Anyone fitting second-harmonic polarimetry data needs to know how many tensor elements are free before choosing the scan geometries. For a medium with a single rotation axis and a local electric-dipole response $P_i(2\omega)=\varepsilon_0\sum_{jk}\chi_{ijk}E_jE_k$, where $\chi_{ijk}=\chi_{ikj}$, that number is the group average of one function. Each rotation $R$ by an angle $\varphi$ contributes its trace $a(R)$ on such tensors. Below, each bar is as wide as the spacing between allowed rotations, so the total signed area, measured in grey squares, is the count.

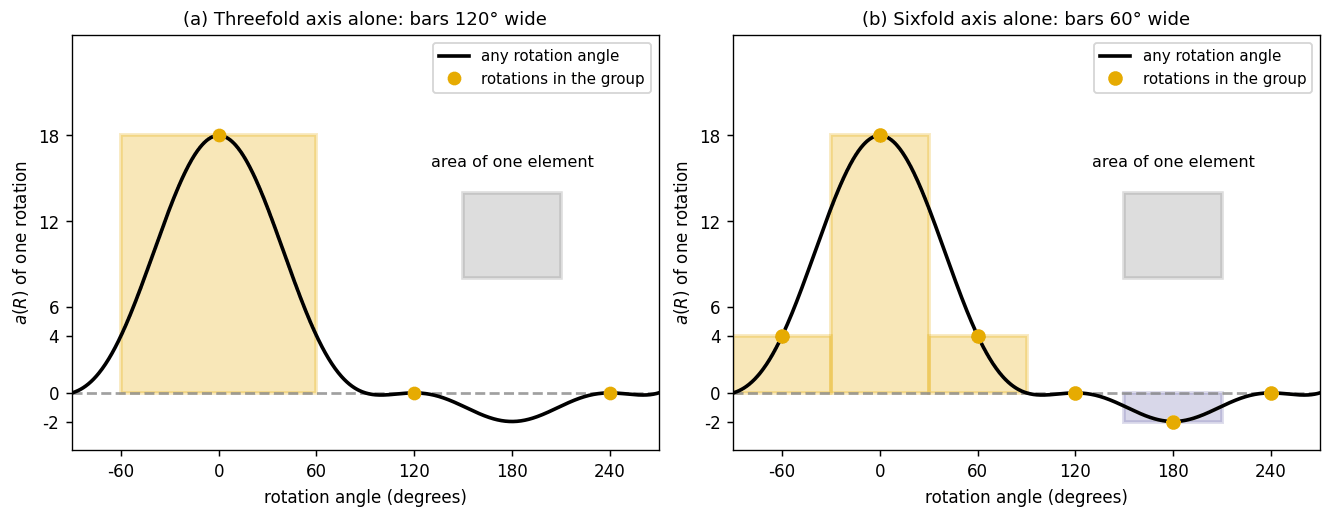

In (a), only one rotation contributes. Its bar covers $120^\circ\times18$ and a grey square $60^\circ\times6$, so a threefold axis leaves six elements. In (b), the central bar has half that width and is worth three squares. Add the two side bars, subtract the violet one below zero, and the total is four.

The black curve shows how the count depends on the order of the axis. With $c=1+2\cos\varphi$ as the trace of the rotation matrix,

$$a=\tfrac12c\,[c^2+c(2\varphi)]=4+8\cos\varphi+4\cos2\varphi+2\cos3\varphi .$$

Sampling at $n$ equally spaced angles averages $\cos m\varphi$ to zero unless $m$ is a multiple of $n$. The threefold axis therefore keeps the constant 4 and the coefficient 2 of $\cos3\varphi$. For the sixfold axis only the constant survives. A third-rank tensor contains no harmonic beyond the third, so every axis with $n\ge4$ gives the same count as continuous rotation.

Try a fourfold axis on the same curve. Draw bars $90^\circ$ wide, centred at $0^\circ$, $90^\circ$, $180^\circ$ and $270^\circ$, and take their heights from the black line. Two of them have no height; the other two together again make four grey squares.

This matters at the bench. The two elements that distinguish the threefold case can be taken as $\chi_{xxx}$ and $\chi_{yyy}$, with $z$ along the axis. They let a field perpendicular to the axis drive a second-harmonic polarization that is also perpendicular to it. With the beam along the axis and linear polarization at an angle $\theta$ from $x$, the co-polarized signal is proportional to $|\chi_{xxx}\cos3\theta-\chi_{yyy}\sin3\theta|^2$. A scan over $\theta$ thus gives both magnitudes and, through the depth of the minima, shows whether the two elements differ in phase. For $n\ge4$ this in-plane response is absent. Tilting the sample brings the remaining four elements into play, but they have the same form for fourfold, sixfold and continuous axes, so dipole second-harmonic data cannot tell these apart.

The rule carries over to other responses: expand the trace in harmonics of $\varphi$, then add the constant and the coefficients whose order is a multiple of $n$. For a general tensor of rank $r$, the highest harmonic is $r$, so a rotation axis can be distinguished from a continuous one only if $n\le r$.